\section{Closing time of an electrostatic switch with a squeeze film}

\subsection*{Model and problem}

An aluminium membrane switch is modelled as a rigid plate of area $A=Lw$ and mass $m$ on a linear spring $k=m\omega_0^2$. The gap is $u(t)$, with $u(0)=g$ and $\dot u(0)=0$. The voltage $V$ is constant during the flight, and fringing fields are neglected. Rigid stops outside the electrode and the film end the motion at $u=g_s$. We write $s=u/g$ and $s_c=g_s/g$.

Static equilibrium requires $\varepsilon_0AV^2/(2u^2)=k(g-u)$, so $V^2=2ku^2(g-u)/(\varepsilon_0A)$. The right-hand side is largest at $u=2g/3$, which gives the pull-in voltage
\begin{equation}
V_p^2=\frac{8kg^3}{27\,\varepsilon_0A}.
\label{eq:vp}
\end{equation}
The electrostatic force is therefore
\begin{equation}
F(u)=\frac{\varepsilon_0AV^2}{2u^2}=\frac{\kappa\,m\omega_0^2 g}{s^2},
\qquad
\kappa=\frac{4}{27}\left(\frac{V}{V_p}\right)^2 .
\label{eq:force}
\end{equation}

The natural frequency is $\omega_0/2\pi=$ 100 kHz and the drive is $V=$ 3 $V_p$. The model has these assumed parameters: initial gap $g=$ 2 µm, stop gap $g_s=$ 1 µm, plate width $w=$ 80 µm, mass per area $m/A=$ 0.002 kg/m$^2$ and film viscosity $\eta=$ 2 × 10⁻⁵ Pa s. Equation \eqref{eq:vp} then gives $V_p=$ 14.5 V. The task is to find the time from release to the stops.

\subsection*{An attempt that is wrong}

\textbf{The following solution is wrong for this switch.}

``The drive is far above pull-in. The spring can be neglected, so inertia alone limits the motion:
\begin{equation}
m\ddot u=-\frac{\varepsilon_0AV^2}{2u^2}.
\label{eq:wrong}
\end{equation}
Multiplication by $\dot u$ and integration from rest give
\begin{equation}
\dot u^2=2\kappa\,\omega_0^2g^2\left(\frac1s-1\right).
\label{eq:speed}
\end{equation}
Separating variables and substituting $s=\cos^2\theta$, we find
\begin{equation}
t_{\mathrm i}=\frac{1}{\omega_0\sqrt{2\kappa}}\int_{s_c}^{1}\sqrt{\frac{s}{1-s}}\,ds
=\sqrt{\frac{27}{8}}\,\frac{V_p}{V\omega_0}
\left[\arccos\sqrt{s_c}+\sqrt{s_c(1-s_c)}\right].
\label{eq:ti}
\end{equation}
For closure of the full gap, $s_c\to0$, the bracket becomes $\pi/2$ and
\begin{equation}
t_{\mathrm i}=\frac{\pi}{2}\sqrt{\frac{27}{8}}\,\frac{V_p}{V\omega_0},
\label{eq:full}
\end{equation}
with the numerical coefficient 2.89. Freezing the force at its initial value would instead give $g=\kappa\omega_0^2g\,t^2/2$, hence $t=\sqrt{27/2}\,V_p/(V\omega_0)$, with the larger coefficient 3.67. With the growing force and the given stops, the switch closes in $t_{\mathrm i}=$ 1.25 µs.''

The integrations are correct for an undamped plate with the spring neglected. The answer of 1.25 µs is wrong for the switch with its film.

\subsection*{The symptom}

The answer contains neither the viscosity nor the plate width. To test whether the film matters, let it be incompressible and viscous, with negligible fluid inertia, no slip at the plates, ambient pressure at both long edges and $L\gg w$. For the overpressure $p(y)$ across the width, the Reynolds equation is
\begin{equation}
\frac{d}{dy}\left(\frac{u^3}{12\eta}\frac{dp}{dy}\right)=\dot u,
\qquad p\left(\pm\frac w2\right)=0 .
\end{equation}
Its solution and the resulting upward force are
\begin{equation}
p=-\frac{6\eta\dot u}{u^3}\left(\frac{w^2}{4}-y^2\right),
\qquad
L\int_{-w/2}^{w/2}p\,dy=-b(u)\,\dot u,
\qquad
b(u)=\frac{\eta Lw^3}{u^3}.
\label{eq:film}
\end{equation}
The damping at the initial gap defines the quality factor
\begin{equation}
Q=\frac{m\omega_0}{b(g)}=\frac{(m/A)\,\omega_0g^3}{\eta w^2},
\label{eq:q}
\end{equation}
which here equals 0.0785. Inserting the speed \eqref{eq:speed} into the film force gives
\begin{equation}
\frac{b|\dot u|}{F}=\frac{1}{Qs}\sqrt{\frac{2}{\kappa}\left(\frac1s-1\right)} .
\end{equation}
At the stops this ratio is 31.2. The drag omitted from the calculation would exceed the force that supposedly accelerates the plate. The assumed trajectory contradicts the force balance.

\subsection*{The faulty line}

The fault is equation \eqref{eq:wrong}. From \eqref{eq:force}, the ratio of spring force to electrostatic force is
\begin{equation}
\frac{k(g-u)}{F}=\frac{27}{4}\left(\frac{V_p}{V}\right)^2s^2(1-s)
\le\left(\frac{V_p}{V}\right)^2 .
\label{eq:spring}
\end{equation}
A drive far above pull-in thus makes the spring force small compared with $F$. It does not remove the film force. The equation of motion is
\begin{equation}
m\ddot u=-F(u)+k(g-u)-b(u)\,\dot u .
\label{eq:motion}
\end{equation}

\subsection*{The mended derivation}

For damping-dominated motion we drop $m\ddot u$ and, at high drive, the spring. Equation \eqref{eq:motion} becomes $b(u)\dot u=-F(u)$. With \eqref{eq:force}, \eqref{eq:film} and \eqref{eq:q},
\begin{equation}
\frac{1}{Qs^3}\frac{ds}{dt}=-\frac{\kappa\,\omega_0}{s^2},
\qquad
s(t)=e^{-\kappa Q\omega_0t}.
\label{eq:exp}
\end{equation}
The drag coefficient grows as $s^{-3}$ and the force as $s^{-2}$, so the speed falls in proportion to the gap. Setting $s=s_c$ gives
\begin{equation}
t_{\mathrm d}=\frac{1}{\kappa Q\omega_0}\ln\frac1{s_c}
=\frac{27}{4Q\omega_0}\left(\frac{V_p}{V}\right)^2\ln\frac{g}{g_s}.
\label{eq:td}
\end{equation}
For the given switch, $t_{\mathrm d}=$ 10.5 µs.

Dropping inertia can be checked on this solution. Since $\ddot s=(\kappa Q\omega_0)^2s$,
\begin{equation}
\frac{m|\ddot u|}{F}=\kappa Q^2s^3\le\kappa Q^2,
\end{equation}
and the bound equals 0.00822. The solution \eqref{eq:exp} starts with a finite speed, whereas the plate starts from rest. With the gap held at $g$ in the coefficients, the speed approaches its drag-limited value with time constant $m/b(g)=Q/\omega_0$, which is 0.125 µs.

The spring can be restored while inertia remains neglected:
\begin{equation}
t_{\mathrm{ds}}=\frac{1}{Q\omega_0}\int_{s_c}^{1}
\frac{ds}{s\left[\kappa-s^2(1-s)\right]} .
\end{equation}
By \eqref{eq:spring}, this time lies between $t_{\mathrm d}$ and $t_{\mathrm d}/[1-(V_p/V)^2]$. Its value is 11.6 µs.

\subsection*{The size of the error}

With the spring neglected in both calculations, equations \eqref{eq:ti} and \eqref{eq:td} give
\begin{equation}
\frac{t_{\mathrm d}}{t_{\mathrm i}}
=\sqrt{\frac{27}{2}}\,\frac{V_p}{QV}\,
\frac{\ln(1/s_c)}{\arccos\sqrt{s_c}+\sqrt{s_c(1-s_c)}} .
\label{eq:error}
\end{equation}

\begin{center}
\begin{tabular}{lc}
Calculation & Time to the stops (µs)\\
\hline
Inertia without film (wrong here) & 1.25\\
Film drag without inertia & 10.5
\end{tabular}
\end{center}

The damping-limited time is 8.41 times the inertia-limited one. The wrong answer underestimates it by 88.1 \%. These values belong to the model with the assumed parameters.

The voltage dependence changes as well: at fixed $Q$ and $s_c$, doubling $V$ halves $t_{\mathrm i}$ but divides $t_{\mathrm d}$ by four. As $s_c\to0$, $t_{\mathrm i}$ approaches the finite value \eqref{eq:full}, while $t_{\mathrm d}$ diverges logarithmically.

The time to the stops is plotted against $V/V_p$ on logarithmic axes, with $\omega_0/2\pi=$ 100 kHz, $g=$ 2 µm, $g_s=$ 1 µm and $Q=$ 0.0785 held fixed. The drag-limited time $t_{\mathrm d}$ falls more steeply than $t_{\mathrm i}$ but stays above it over the whole range shown. The spring lengthens the drag-limited motion most near pull-in, and $t_{\mathrm{ds}}$ approaches $t_{\mathrm d}$ at high drive.

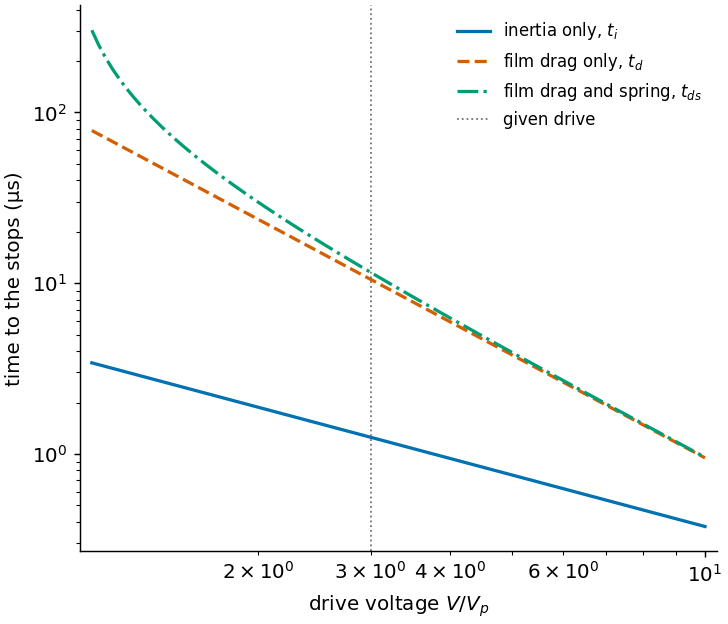

